# The diffuse-surface assumption in the logarithmic thin-film limit

A metal film of thickness $d$ and bulk mean free path $\lambda$, with diffusely scattering surfaces and $k=d/\lambda\ll1$, has to leading orders the conductivity

$$\frac{\sigma}{\sigma_0}\simeq\frac{3k}{4}\,L,\qquad L=\ln\frac1k+1-\gamma. \tag{1}$$

Here $\sigma_0$ is the bulk conductivity and $\gamma$ = 0.5772 is Euler's constant. The assumption examined on this page is that the specularity $p$, the probability of mirror reflection at a surface, is zero. We keep $p$ in the derivation, recover Eq. (1), and then find the term linear in $p$.

## Premises

- The film fills $0<z<d$ and is unbounded in $x$ and $y$. A weak, static, uniform field $E$ points along $x$, and we work to first order in it.
- Electrons of charge $-e$ obey the semiclassical Boltzmann equation. They form a degenerate gas with a spherical Fermi surface and Fermi speed $v_F$.
- Scattering inside the film has one relaxation time $\tau$, equal to that of the bulk, and $\lambda=v_F\tau$.
- Both surfaces have the same specularity, $0\le p<1$. Electrons that are not mirror-reflected are re-emitted isotropically.

We write $u=|\cos\theta|$, with $\theta$ the angle between the velocity and the film normal. Small $u$ means grazing flight.

## Where the assumption enters

Write the distribution as $f_0+g$, where $f_0(\varepsilon)$ is the Fermi function. The linearised Boltzmann equation is

$$v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}=eEv_x\frac{\partial f_0}{\partial\varepsilon}.$$

Put $g=eE\tau v_x(\partial f_0/\partial\varepsilon)\,\phi$, so that $\phi=1$ is the bulk solution. For electrons moving towards larger $z$,

$$\lambda u\,\frac{\partial\phi}{\partial z}+\phi=1,\qquad \phi(z)=1-C\,e^{-z/(\lambda u)}.$$

By the mirror symmetry of the film, electrons moving the other way are described by $\phi(d-z)$.

The constant $C$ is fixed at the surface, and this is where $p$ enters. The arriving deviation $g$ is odd in $v_x$, so it carries no net particle flux into the wall. The isotropically re-emitted electrons therefore leave in equilibrium, while the mirror-reflected ones keep their $v_x$ and their deviation:

$$\phi(0)=p\,\phi(d). \tag{2}$$

Setting $p=0$ means that each crossing of the film starts with no drift. Let $\xi=e^{-k/u}$ be the probability of crossing without a bulk collision. Equation (2) then gives $C=(1-p)/(1-p\xi)$, and the average of $\phi$ over the thickness is $1-C(u/k)(1-\xi)$.

The current weights each direction by $v_x^2$. Averaged over azimuth and normalised to the bulk, this weight is $\tfrac32(1-u^2)$. The ratio $F=\sigma/\sigma_0$ is thus

$$F(k,p)=\frac32\int_0^1(1-u^2)\left[1-\frac uk\,\frac{(1-p)(1-\xi)}{1-p\xi}\right]du. \tag{3}$$

## The diffuse limit

Define $F_0(k)=F(k,0)$ and the exponential integrals $E_n(k)=\int_0^1u^{n-2}e^{-k/u}\,du$. Equation (3) becomes

$$F_0(k)=1-\frac{3}{8k}+\frac{3}{2k}\left[E_3(k)-E_5(k)\right]. \tag{4}$$

For small $k$,

$$E_3=\frac12-k+\frac{k^2}{2}\left(\ln\frac1k+\frac32-\gamma\right)+\frac{k^3}{6}+O(k^4),$$

$$E_5=\frac14-\frac k3+\frac{k^2}{4}-\frac{k^3}{6}+O(k^4\ln k).$$

In Eq. (4) the terms in $1/k$ and the constants cancel, leaving

$$F_0(k)=\frac{3k}{4}L+\frac{k^2}{2}+O(k^3\ln k). \tag{5}$$

The first term is Eq. (1). Its logarithm comes from the range $k\ll u\ll1$, where the bracket in Eq. (3) reduces to $k/(2u)$ and the integrand, with its prefactor, to $3k/(4u)$. For $u\ll k$ the bracket tends to 1, which cuts the logarithm off.

## The first correction

Use the identity

$$\frac{1-p}{1-p\xi}=1-\frac{p(1-\xi)}{1-p\xi}$$

in Eq. (3) and subtract the diffuse result:

$$F(k,p)-F_0(k)=\int_0^1\frac{p\,w(u)}{1-p\xi}\,du,\qquad w(u)=\frac{3}{2k}\,u(1-u^2)(1-\xi)^2. \tag{6}$$

The weight $w$ is non-negative, so specular reflection raises the conductivity. For $p$ independent of angle, the first correction is $pF_1$ with $F_1=\int_0^1w\,du$. Since $0\le\xi\le1$, the denominator in Eq. (6) lies between $1-p$ and 1, and the whole correction is bounded:

$$pF_1\le F-F_0\le\frac{pF_1}{1-p}. \tag{7}$$

The linear term thus misses at most a fraction $p$ of the whole correction, at any $k$.

To evaluate $F_1$, write $(1-\xi)^2=2(1-\xi)-(1-\xi^2)$. By Eq. (3) at $p=0$, the first piece contributes $2[1-F_0(k)]$. Because $\xi^2=e^{-2k/u}$ is the crossing probability for twice the thickness, the second contributes $-2[1-F_0(2k)]$. Hence

$$F_1(k)=2\left[F_0(2k)-F_0(k)\right]. \tag{8}$$

To first order in $p$, the conductivity is therefore the mean of those of diffuse films of thickness $d$ and $2d$, with weights $1-2p$ and $2p$.

Doubling $k$ replaces $L$ by $L-\ln2$. Equations (5) and (8) then give

$$F_1=\frac{3k}{2}\,(L-\ln4)+3k^2+O(k^3\ln k),$$

and for $k\ll1$ and $p\ll1$ the corrected limit is

$$\boxed{\;\frac{\sigma}{\sigma_0}\simeq\frac{3k}{4}\Big[L+2p\,(L-\ln4)\Big]\;} \tag{9}$$

The omitted terms are of order $k^2$ and $p^2kL$. The form $k\ln(1/k)$ survives, with its coefficient multiplied by $1+2p$. The relative correction, $2p(1-\ln4/L)$, tends to $2p$ as $k\to0$, so making the film thinner does not remove it.

## Size for a 30 nm film

The setting is a tungsten film with $d$ = 30 nm at 4 K and a given $\lambda$ = 2000 nm. We represent it by the model above, with assumed specularities $p$ = 0.01, 0.1 and 0.3. The numbers below belong to this model and are not properties of tungsten. The temperature enters through the value of $\lambda$ and the premise of degeneracy.

Here $k$ = 0.015 and $L$ = 4.62. Equation (1) gives $\sigma/\sigma_0$ = 0.05200 and Eq. (4) gives 0.05211, so truncating the series in $k$ costs 0.21 %. Equation (8) gives $F_1$ = 0.0735. The table lists the relative increase of the conductivity over its diffuse value.

| Assumed $p$ | Logarithmic form, $2p(1-\ln4/L)$ | First order, $pF_1/F_0$ | All orders, Eq. (3) | Upper bound, Eq. (7) |
|---|---|---|---|---|
| 0.01 | 1.40 % | 1.41 % | 1.42 % | 1.42 % |
| 0.1 | 14.0 % | 14.1 % | 15.3 % | 15.7 % |
| 0.3 | 42.0 % | 42.3 % | 55.4 % | 60.4 % |

The term $pF_1$ equals the truncation error of Eq. (1) at $p$ = 0.0015, so it is the larger of the two in all three rows. At $p$ = 0.065 it equals $\tfrac34k(1-\gamma)$, the whole contribution of the constant beside the logarithm. For larger $p$, assuming diffuse surfaces costs more than dropping that constant.

The specularity $p$ runs from 0 to $\tfrac12$ in the figure, which shows the four estimates of the table for the relative increase in conductivity at fixed $k$ = 0.015. The logarithmic form and the first-order term nearly coincide, and both follow the all-orders result at small $p$. As $p$ grows, that result bends upwards from the straight lines, staying between the first-order term and the upper bound of Eq. (7).

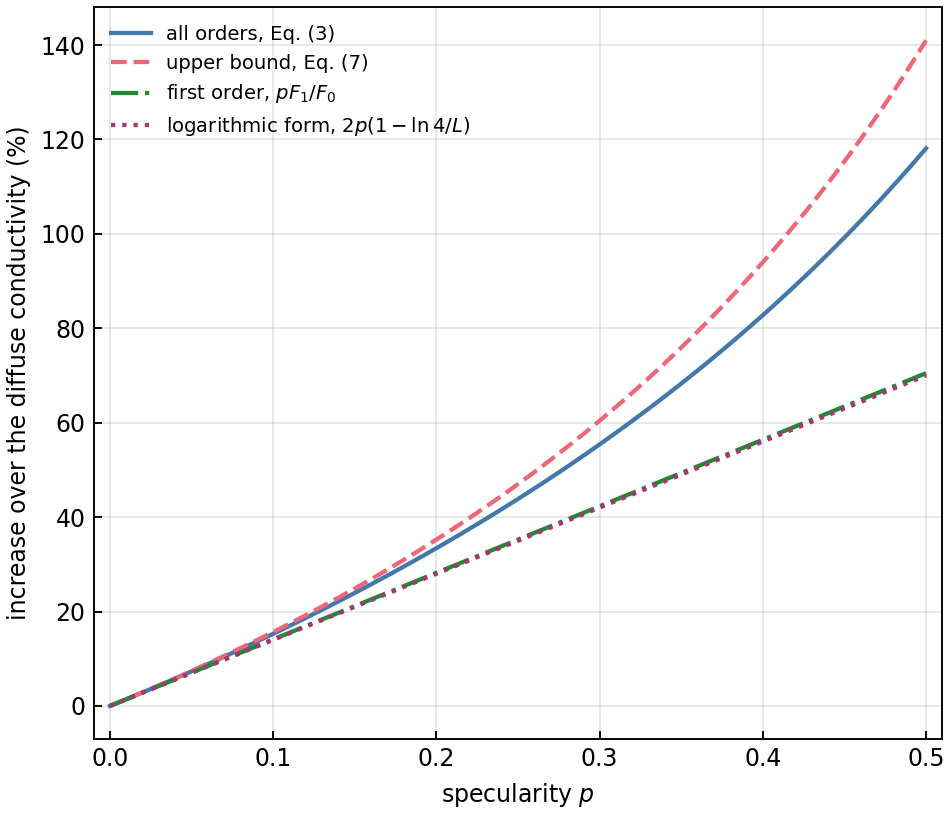

## Two consequences

**Grazing reflection is weighted heavily.** Equation (2) holds for each direction separately, so Eq. (6) remains valid for an angle-dependent $p(u)$. If $p(u)\ll1$ at all angles, the $p$ in Eq. (9) is the mean of $p(u)$ with weight $w(u)$. In our film, directions with $u$ below 0.1 lie within 5.7° of the film plane and cover 10 % of the Fermi sphere, yet they carry 48 % of this weight.

**At known $\sigma_0/\lambda$, a mean free path inferred with $p=0$ is too long.** Since $\sigma_0\propto\tau$, the ratio $\sigma_0/\lambda$ is independent of $\tau$; take it as known. The film conductivity $\sigma=(\sigma_0/\lambda)\,d\,F/k$ then fixes $F/k$, which Eq. (1) identifies with $3L/4$. Reading a film that obeys Eq. (9) with Eq. (1) yields an apparent mean free path $\lambda_{\rm app}$ with

$$\ln\frac{\lambda_{\rm app}}{\lambda}\simeq2p\,(L-\ln4).$$

For $p$ = 0.1 this gives $\lambda_{\rm app}/\lambda$ = 1.91. Solving $F_0(k')/k'=F(k,p)/k$ for $k'=d/\lambda_{\rm app}$ with the unexpanded Eqs. (3) and (4) gives 2.04. A conductivity correction of 15 % thus about doubles the inferred mean free path.